Dear colleague,

The areas under the excitation lines of your NV qubit determine the quantum metric and the Berry curvature of its ground state. I derive this relation below, infer three unknown parameters of a model from three metric readings, and test the outcome against the Chern number contained in ten further readings. All settings and readings are made for this exercise, so the inferred values belong to the model and not to a real centre.

Let $H(x_1,x_2)$ depend smoothly on two control parameters, with eigenstates $|n\rangle$, energies $W_n$ and a nondegenerate ground state $|0\rangle$. I write $\hbar\omega_n=W_n-W_0$ and $\partial_j=\partial/\partial x_j$, and take the Berry connection as $A_j=i\langle0|\partial_j0\rangle$. The quantum geometric tensor is
\begin{equation}
Q_{jk}=\sum_{n\ne0}\langle\partial_j0|n\rangle\langle n|\partial_k0\rangle=g_{jk}-\frac{i}{2}\Omega_{jk}.
\end{equation}
Its real part $g$ is the metric. The omitted term $n=0$ equals the real number $A_jA_k$, so completeness gives $\Omega_{12}=-2\,\mathrm{Im}\langle\partial_10|\partial_20\rangle=\partial_1A_2-\partial_2A_1$, the Berry curvature. Differentiating the eigenvalue equation of $|0\rangle$ and projecting on an excited state gives
\begin{equation}\label{eq:me}
\langle n|\partial_jH|0\rangle=-\hbar\omega_n\langle n|\partial_j0\rangle .
\end{equation}

You prepare $|0\rangle$ at a working point and modulate the parameters for a time $T$ according to
\begin{equation}
\delta x_j(t)=\frac{2E}{\hbar\omega}\,\mathrm{Re}\left(v_je^{-i\omega t}\right).
\end{equation}
The complex numbers $v_j$ set the polarisation. The strength $E$, an energy times the unit of $x_j$, stays fixed while you scan $\omega$. To first order in $E$ the perturbation is $(E/\hbar\omega)(Me^{-i\omega t}+M^\dagger e^{i\omega t})$, with $M=\sum_jv_j\partial_jH$. Afterwards you measure the probability $P$ of having left $|0\rangle$.

My premises are a coherent evolution, a small modulation depth, $P\ll1$ and $\omega_nT\gg1$. The scan covers a window around each line that is wide compared with $1/T$ and narrow compared with $\omega_n$, and I drop the nonresonant term $M^\dagger$. First-order perturbation theory then gives the rate $\Gamma=P/T$ as
\begin{equation}\label{eq:rate}
\Gamma(\omega)=\left(\frac{E}{\hbar\omega}\right)^2\sum_{n\ne0}\frac{|\langle n|M|0\rangle|^2}{\hbar^2}\,
\frac{4\sin^2[(\omega-\omega_n)T/2]}{(\omega-\omega_n)^2T}.
\end{equation}
The last factor has area $2\pi$ and tends to $2\pi\delta(\omega-\omega_n)$ for long pulses. In that limit the $1/\omega^2$ of the squared amplitude cancels the $\omega_n^2$ supplied by \eqref{eq:me}, and the integrated rate is
\begin{equation}\label{eq:area}
I=\int\Gamma\,d\omega=I_0\sum_{j,k}v_j^*Q_{jk}v_k,\qquad I_0=\frac{2\pi E^2}{\hbar^2}.
\end{equation}

The choice $v=(1,0)$ is the linear modulation $\delta x_1=(2E/\hbar\omega)\cos\omega t$. The choice $v=(1,\pm ie^{-i\psi})$ adds $\delta x_2=\pm(2E/\hbar\omega)\sin(\omega t+\psi)$. Their areas are
\begin{equation}\label{eq:pol}
I_{\rm lin}=I_0g_{11},\qquad
I_\pm=I_0\left[g_{11}+g_{22}\pm(\Omega_{12}\cos\psi+2g_{12}\sin\psi)\right].
\end{equation}
For circular modulation, $\psi=0$, half the sum of $I_+$ and $I_-$ therefore measures $g_{11}+g_{22}$ and half their difference measures $\Omega_{12}$. The setting $\psi=\pi/2$ supplies $g_{12}$.

If the parameters cover a closed oriented surface on which the gap stays open, Chern's theorem makes $C=(2\pi)^{-1}\int\Omega_{12}\,dx_1dx_2$ an integer. The dichroic signal of circular modulation, integrated over that surface, is then quantised:
\begin{equation}\label{eq:dich}
\int(I_+-I_-)\,dx_1dx_2=4\pi I_0C .
\end{equation}
For independent particles that fill the lowest, isolated band of a two-dimensional lattice, the other bands being empty, $x$ is the wave vector and there are $d^2k/(2\pi)^2$ states per area. Equation \eqref{eq:dich} then gives a total dichroic signal per area of $2E^2C/\hbar^2$. Your qubit sits at one point of its surface at a time, so we have to add up the points ourselves.

I model your centre as a semiconductor defect spin with two levels, driven by microwaves, and assume the rotating-frame Hamiltonian
\begin{equation}\label{eq:H}
H=\frac{\hbar\Delta}{2}\left[\kappa\sin\theta\,(\sigma_x\cos\phi+\sigma_y\sin\phi)+(\cos\theta+r)\,\sigma_z\right],
\end{equation}
where the $\sigma$ are Pauli matrices and $\Delta>0$. You program a Rabi frequency $\Delta\sin\theta$, a phase $\phi$ and a detuning $\Delta\cos\theta$. An unknown gain $\kappa>0$ multiplies the Rabi frequency, and an unknown offset $r\Delta$ adds to the detuning. I also assume that your readout reports $\eta P$, with an unknown factor $\eta$ common to all settings. A reading is the reported area in units of $I_0$, that is, $y=\eta I/I_0$. Our task is to find $r$, $\kappa$ and $\eta$.

I set $x_1=\theta$ and $x_2=\phi$, which orients the sphere of settings, and let the modulation of $\theta$ run through the poles by using \eqref{eq:H} for all real $\theta$. The transition frequency is $\omega_1=\Delta\sqrt D$, and the effective field has a polar angle $\beta$, with
\begin{equation}
\begin{gathered}
D=\kappa^2\sin^2\theta+(\cos\theta+r)^2,\qquad \cos\beta=\frac{\cos\theta+r}{\sqrt D},\\
\sin\beta=\frac{\kappa\sin\theta}{\sqrt D},\qquad
\beta'=\frac{d\beta}{d\theta}=\frac{\kappa(1+r\cos\theta)}{D}.
\end{gathered}
\end{equation}
The lower and upper eigenstates are $|0\rangle=(\sin\frac\beta2,\,-e^{i\phi}\cos\frac\beta2)$ and $|1\rangle=(\cos\frac\beta2,\,e^{i\phi}\sin\frac\beta2)$. Hence $\langle1|\partial_\theta0\rangle=\beta'/2$ and $\langle1|\partial_\phi0\rangle=-(i/2)\sin\beta$, so that $g_{\theta\phi}=0$ and
\begin{equation}\label{eq:geo}
g_{\theta\theta}=\frac{\beta'^2}{4},\qquad g_{\phi\phi}=\frac{\sin^2\beta}{4},\qquad
\Omega\equiv\Omega_{\theta\phi}=\frac{\beta'\sin\beta}{2}=\frac{\kappa^2\sin\theta\,(1+r\cos\theta)}{2D^{3/2}}.
\end{equation}
These quantities contain neither $\Delta$ nor $\phi$. One meridian is thus enough for the Chern number,
\begin{equation}\label{eq:C}
C=\int_0^\pi\Omega\,d\theta=\frac{\cos\beta(0)-\cos\beta(\pi)}{2},
\end{equation}
which is 1 for $|r|<1$ and 0 for $|r|>1$. At $|r|=1$ the gap closes at a pole.

Here are the readings, made for the exercise and rounded to three decimals, for $\Delta/2\pi=50$ MHz, $E/h=20$ kHz, $T=1000$ ns and $\psi=0$.
\begin{center}
\begin{tabular}{c|ccccccc}
$\theta$ & $0$ & $\pi/6$ & $\pi/3$ & $\pi/2$ & $2\pi/3$ & $5\pi/6$ & $\pi$\\ \hline
$y_{\rm lin}$ & 0.072 & & & 0.205 & & & 0.266\\
$y_+$ & & 0.185 & 0.387 & 0.748 & 0.953 & 0.641 & \\
$y_-$ & & 0.023 & 0.003 & 0.005 & 0.016 & 0.086 &
\end{tabular}
\end{center}
Each reading carries an independent Gaussian error of variance $\sigma^2(y)=(fy)^2+\sigma_{\rm f}^2$, with a relative part $f=0.02$ and a floor $\sigma_{\rm f}=0.002$. I evaluate this variance at the reading itself, propagate errors to first order, and quote one standard deviation.

I first invert the three linear readings, which I call $y_0$, $y_e$ and $y_\pi$, with $e$ for the equator. By \eqref{eq:pol} and \eqref{eq:geo} each equals $\eta\beta'^2/4$. With $a_i=y_i^{-1/2}$, $s=2/(\kappa\sqrt\eta)$ and $\rho^2=\kappa^2+r^2$ they become
\begin{equation}\label{eq:a}
a_0=s(1+r)\ \ (r>-1),\qquad a_\pi=s|1-r|,\qquad a_e=s\rho^2 .
\end{equation}
For any $r$ the ratio $a_0/a_\pi$ is $|1+r|/|1-r|$. Your readings have $a_0>a_\pi$, so $r$ is positive. The ratio is unchanged under $r\to1/r$, and the two polar readings therefore leave both $C=1$ and $C=0$ open. On the branch $r<1$ the solution is
\begin{equation}\label{eq:inv}
s=\frac{a_0+a_\pi}{2},\qquad r=\frac{a_0-a_\pi}{a_0+a_\pi},\qquad
\kappa^2=\frac{a_e}{s}-r^2,\qquad \eta=\frac{4}{s^2\kappa^2}.
\end{equation}
On the branch $r>1$ the sum and the difference of $a_0$ and $a_\pi$ exchange their roles. That gives $r=3.17$ and, with the equatorial reading, $\kappa^2=-7.6$, which no real gain can produce. We are left with \eqref{eq:inv}, which gives $r=0.316$, $\kappa=0.825$ and $\eta=0.733$. The metric readings thus predict $C=1$ before any circular reading is used.

To carry the errors through, let $\epsilon_i=\delta y_i/y_i$, so that $\delta\ln a_i=-\epsilon_i/2$. The logarithmic differentials of \eqref{eq:a} are, on either branch,
\begin{equation}
-\frac{\epsilon_0}{2}=\delta\ln s+\frac{\delta r}{1+r},\qquad
-\frac{\epsilon_\pi}{2}=\delta\ln s-\frac{\delta r}{1-r},\qquad
-\frac{\epsilon_e}{2}=\delta\ln s+\frac{\delta(\rho^2)}{\rho^2}.
\end{equation}
The first two give
\begin{equation}
\delta r=\frac{1-r^2}{4}(\epsilon_\pi-\epsilon_0),\qquad
\delta\ln s=-\frac{(1+r)\epsilon_0+(1-r)\epsilon_\pi}{4}.
\end{equation}
The third, together with $\delta(\kappa^2)=\delta(\rho^2)-2r\,\delta r$, gives $\delta(\kappa^2)=k_0\epsilon_0+k_e\epsilon_e+k_\pi\epsilon_\pi$, where
\begin{equation}\label{eq:k}
k_0=\frac{1+r}{4}\left[\rho^2+2r(1-r)\right],\quad k_e=-\frac{\rho^2}{2},\quad
k_\pi=\frac{1-r}{4}\left[\rho^2-2r(1+r)\right].
\end{equation}
Finally, $\delta\ln\eta=-2\,\delta\ln s-\delta(\kappa^2)/\kappa^2$. The matrix that takes $(\epsilon_0,\epsilon_e,\epsilon_\pi)$ to the changes of $p=(r,\ln\kappa,\ln\eta)$ is therefore
\begin{equation}
J=\begin{pmatrix}
-(1-r^2)/4 & 0 & (1-r^2)/4\\
k_0/2\kappa^2 & k_e/2\kappa^2 & k_\pi/2\kappa^2\\
(1+r)/2-k_0/\kappa^2 & -k_e/\kappa^2 & (1-r)/2-k_\pi/\kappa^2
\end{pmatrix},
\end{equation}
and the covariance matrix of $p$ is $\Sigma=J\,\mathrm{diag}[\sigma^2(y_i)/y_i^2]\,J^{\mathsf T}$. The three relative errors are 3.4\%, 2.2\% and 2.1\%, and they lead to
\begin{equation}
r=0.316\pm0.009,\qquad \kappa=0.825\pm0.010,\qquad \eta=0.733\pm0.011.
\end{equation}
Your detuning is off by $r\Delta/2\pi=(15.8\pm0.5)$ MHz. The errors of $r$ and $\kappa$ have a correlation coefficient of $-0.72$, so I keep the full matrix $\Sigma$ in what follows. On the rejected branch, \eqref{eq:k} gives $\kappa^2$ an error of 0.5, so the negative value found there lies more than ten standard deviations below zero.

Now I turn to the circular readings at $\theta_j=j\pi/6$, $j=1,\dots,5$. Let $m_j$ and $d_j$ be half the sum and half the difference of $y_+$ and $y_-$. By \eqref{eq:pol}, $m_j/\eta$ measures $G=g_{\theta\theta}+g_{\phi\phi}$ and $d_j/\eta$ measures $\Omega$. Both $m_j$ and $d_j$ have the variance $\sigma_j^2=[\sigma^2(y_+)+\sigma^2(y_-)]/4$, and both are independent of the estimate of $\eta$. The variance of the measured curvature is consequently $(\sigma_j^2+d_j^2\Sigma_{33})/\eta^2$, and that of $G$ follows on replacing $d_j$ by $m_j$. The table sets these measurements beside the predictions of \eqref{eq:geo} for the inferred $r$ and $\kappa$.
\begin{center}
\begin{tabular}{c|cc|cc}
$\theta$ & $G$ measured & predicted & $\Omega$ measured & predicted\\ \hline
$\pi/6$ & $0.142\pm0.004$ & 0.140 & $0.111\pm0.004$ & 0.110\\
$\pi/3$ & $0.266\pm0.007$ & 0.274 & $0.262\pm0.007$ & 0.268\\
$\pi/2$ & $0.514\pm0.013$ & 0.498 & $0.507\pm0.013$ & 0.494\\
$2\pi/3$ & $0.661\pm0.016$ & 0.642 & $0.639\pm0.016$ & 0.618\\
$5\pi/6$ & $0.496\pm0.012$ & 0.491 & $0.379\pm0.011$ & 0.380
\end{tabular}
\end{center}

The five curvature residuals $R_j=d_j-\eta\Omega(\theta_j)$ share the errors of the three parameters. Differentiating \eqref{eq:geo} gives the rows of the matrix $B=\partial(\eta\Omega)/\partial p$ as
\begin{equation}
B_j=\eta\Omega\left(\frac{\cos\theta}{1+r\cos\theta}-\frac{3(\cos\theta+r)}{D},\ \ 2-\frac{3\kappa^2\sin^2\theta}{D},\ \ 1\right)_{\theta=\theta_j}.
\end{equation}
The residuals then have the covariance $V=\mathrm{diag}(\sigma_j^2)+B\Sigma B^{\mathsf T}$. No $d_j$ entered the inversion, so under the model $\chi^2=R^{\mathsf T}V^{-1}R$ has five degrees of freedom, with mean 5 and standard deviation $\sqrt{10}$. I find $\chi^2=3.1$, within one standard deviation of that mean. The curvature you measure is consistent with the one inferred from the metric.

The figure compares the measured $G$ and $\Omega$ with the curves that \eqref{eq:geo} predicts along the meridian for $r=0.316$ and $\kappa=0.825$, no parameter being adjusted to the circular readings. Points and curves alike peak beyond the equator, near $\theta=2\pi/3$. A centre with no offset and unit gain would have the symmetric curvature $\frac12\sin\theta$, which I draw for reference.

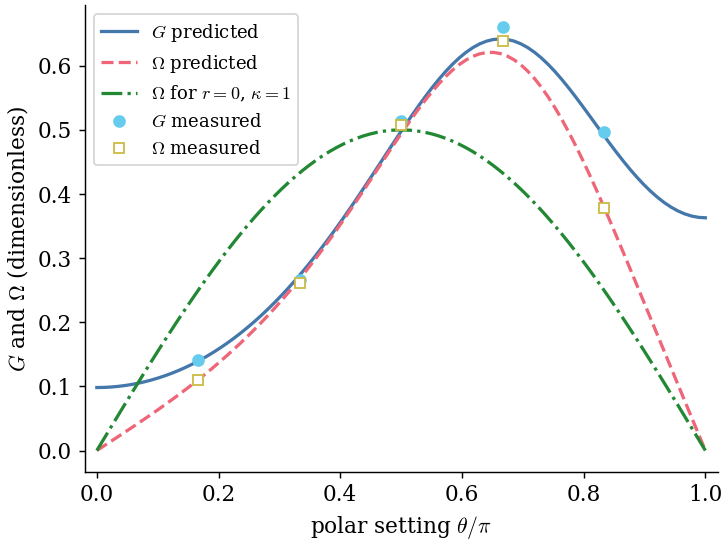

For the Chern number I need the integral \eqref{eq:C} from five points. The curvature is odd and $2\pi$-periodic in $\theta$, so I interpolate it by $\sum_{l=1}^5c_l\sin l\theta$. Discrete orthogonality gives $c_l=\frac13\sum_j\Omega(\theta_j)\sin l\theta_j$, and $\sin l\theta$ integrates over $[0,\pi]$ to $2/l$ for odd $l$ and to zero for even $l$. The estimate is therefore
\begin{equation}
\hat C=\frac Z\eta,\qquad Z=\sum_{j=1}^5w_jd_j,\qquad
w_j=\frac23\left(\sin\theta_j+\frac{\sin3\theta_j}{3}+\frac{\sin5\theta_j}{5}\right).
\end{equation}
Since $Z$ and $\eta$ come from different readings, their relative variances add:
\begin{equation}
\sigma_Z^2=\sum_jw_j^2\sigma_j^2,\qquad
\frac{\sigma_C^2}{\hat C^2}=\frac{\sigma_Z^2}{Z^2}+\Sigma_{33}.
\end{equation}
Your readings give $Z=0.743\pm0.008$ and
\begin{equation}
\hat C=1.013\pm0.019,
\end{equation}
which agrees with $C=1$ within one standard deviation. Applied to the predicted curvature, the five-point rule returns 0.9995 in place of 1, a discretisation error below a tenth of $\sigma_C$. The linear reading at the equator contributes $[J_{32}\,\sigma(y_e)/y_e]^2$ to $\Sigma_{33}$. This is 48\% of the variance of $\hat C$, more than all ten circular readings together and more than the two polar ones, so it is the reading to repeat first.

Three errors shared between readings propagate differently. First, a common factor on all readings, such as a miscalibration of $E$ produces, has equal $\epsilon_i$. The rows of $J$ sum to 0, 0 and 1, so the factor goes into $\eta$, leaves $r$ and $\kappa$ unchanged, and cancels in $Z/\eta$. Second, a common additive background $b$ cancels in every $d_j$ but gives $\epsilon_i=b/y_i$ in the linear readings. It shifts the Chern estimate by
\begin{equation}
\delta\hat C=-\hat C\,b\sum_i\frac{J_{3i}}{y_i}=-5.2\,b,
\end{equation}
which reaches $\sigma_C$ in magnitude at $b=0.0036$. Third, a phase error $\psi$ between the two modulations multiplies each $d_j$ by $\cos\psi$, according to \eqref{eq:pol} with $g_{\theta\phi}=0$. It lowers $\hat C$ by $\sigma_C$ at $|\psi|=0.19$ rad.

The inferred parameters also let me check the premises of \eqref{eq:area}. Among your settings the gap is smallest at $\theta=\pi$, where $\omega_1T=215$ and the modulation depth $2E/\hbar\omega_1$ is 0.0012 rad. On resonance \eqref{eq:rate} gives $P=(ET/\hbar)^2y/\eta$, which is 0.021 for your largest reading. The pulse is thus long, and the depth and the probability are small, as I required.

The model finally predicts what a further detuning will do. Adding $(1-r)\Delta/2\pi=(34.2\pm0.5)$ MHz closes the gap at $\theta=\pi$. Beyond that point the total offset $r$ exceeds 1, and the factor $1+r\cos\theta$ in \eqref{eq:geo} changes sign at $\cos\theta=-1/r$. Once the gap has reopened far enough for the premises to hold again, you should find $y_-$ above $y_+$ between that angle and the pole $\theta=\pi$, by just the amount that makes the integrated dichroic signal \eqref{eq:dich} vanish.

With best regards